Ligand-field work often relies on a convenient economy: find the shift $e_\sigma$ that one ligand gives a metal d orbital, then add such shifts to predict the levels of a whole complex. For covalent bonding the sum is only approximate, so anyone carrying $e_\sigma$ from one geometry to another needs to know how large it may be compared with $\Delta$, the energy gap between metal and ligand orbitals. The curves compare the sum with the exact level in a model with σ bonding only and no direct ligand–ligand coupling.

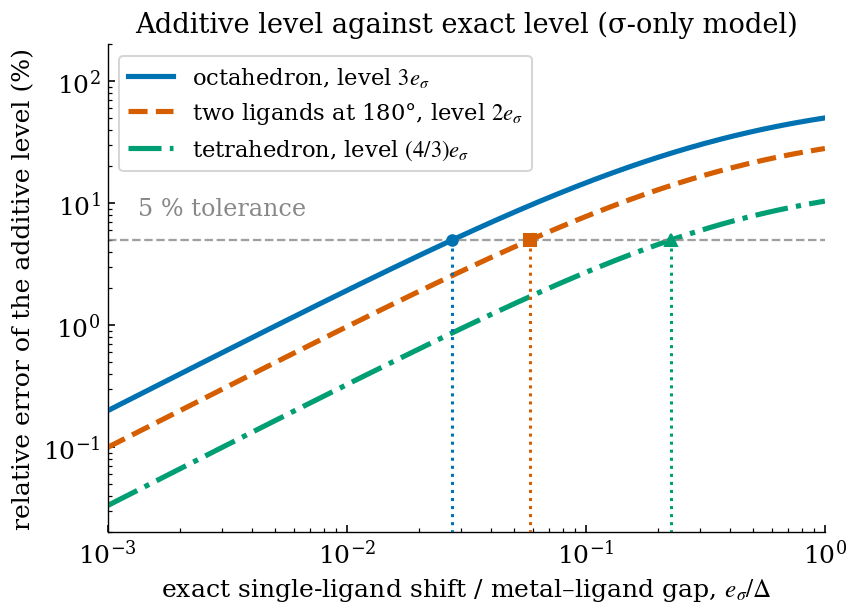

Follow the dotted lines down from the 5 % tolerance. The octahedral sum is good enough up to $e_\sigma/\Delta\approx0.028$, the tetrahedral one up to about 0.23. The orange line marks the limit for two opposite ligands: they are fewer than the tetrahedron's four, yet their sum fails sooner.

What counts is how much σ interaction collects in one d orbital. Write the additive level as $g\,e_\sigma$. The exact single-ligand shift already contains that ligand's own higher-order correction, so only the excess over one ligand causes error. For small shifts the relative error is

$$(g-1)\,\frac{e_\sigma}{\Delta}.$$

The tetrahedron spreads its four ligands over three orbitals, giving $g=4/3$ and an excess of only $1/3$; the octahedron has an excess of 2. That factor of six is the vertical distance between the blue and teal curves at the left edge. Farther right the curves bend below this straight-line rule, which makes it a cautious estimate.

Take $e_\sigma=5000\ \mathrm{cm^{-1}}$ as an illustration. Five per cent accuracy then requires a gap of at least $5000/0.23\approx22\,000\ \mathrm{cm^{-1}}$ (2.7 eV) for the tetrahedron, but $5000/0.028\approx180\,000\ \mathrm{cm^{-1}}$ (22 eV) for the octahedron. An $e_\sigma$ fitted to an octahedral level hides this error by coming out too small, and the discrepancy reappears when the value is moved to a tetrahedron.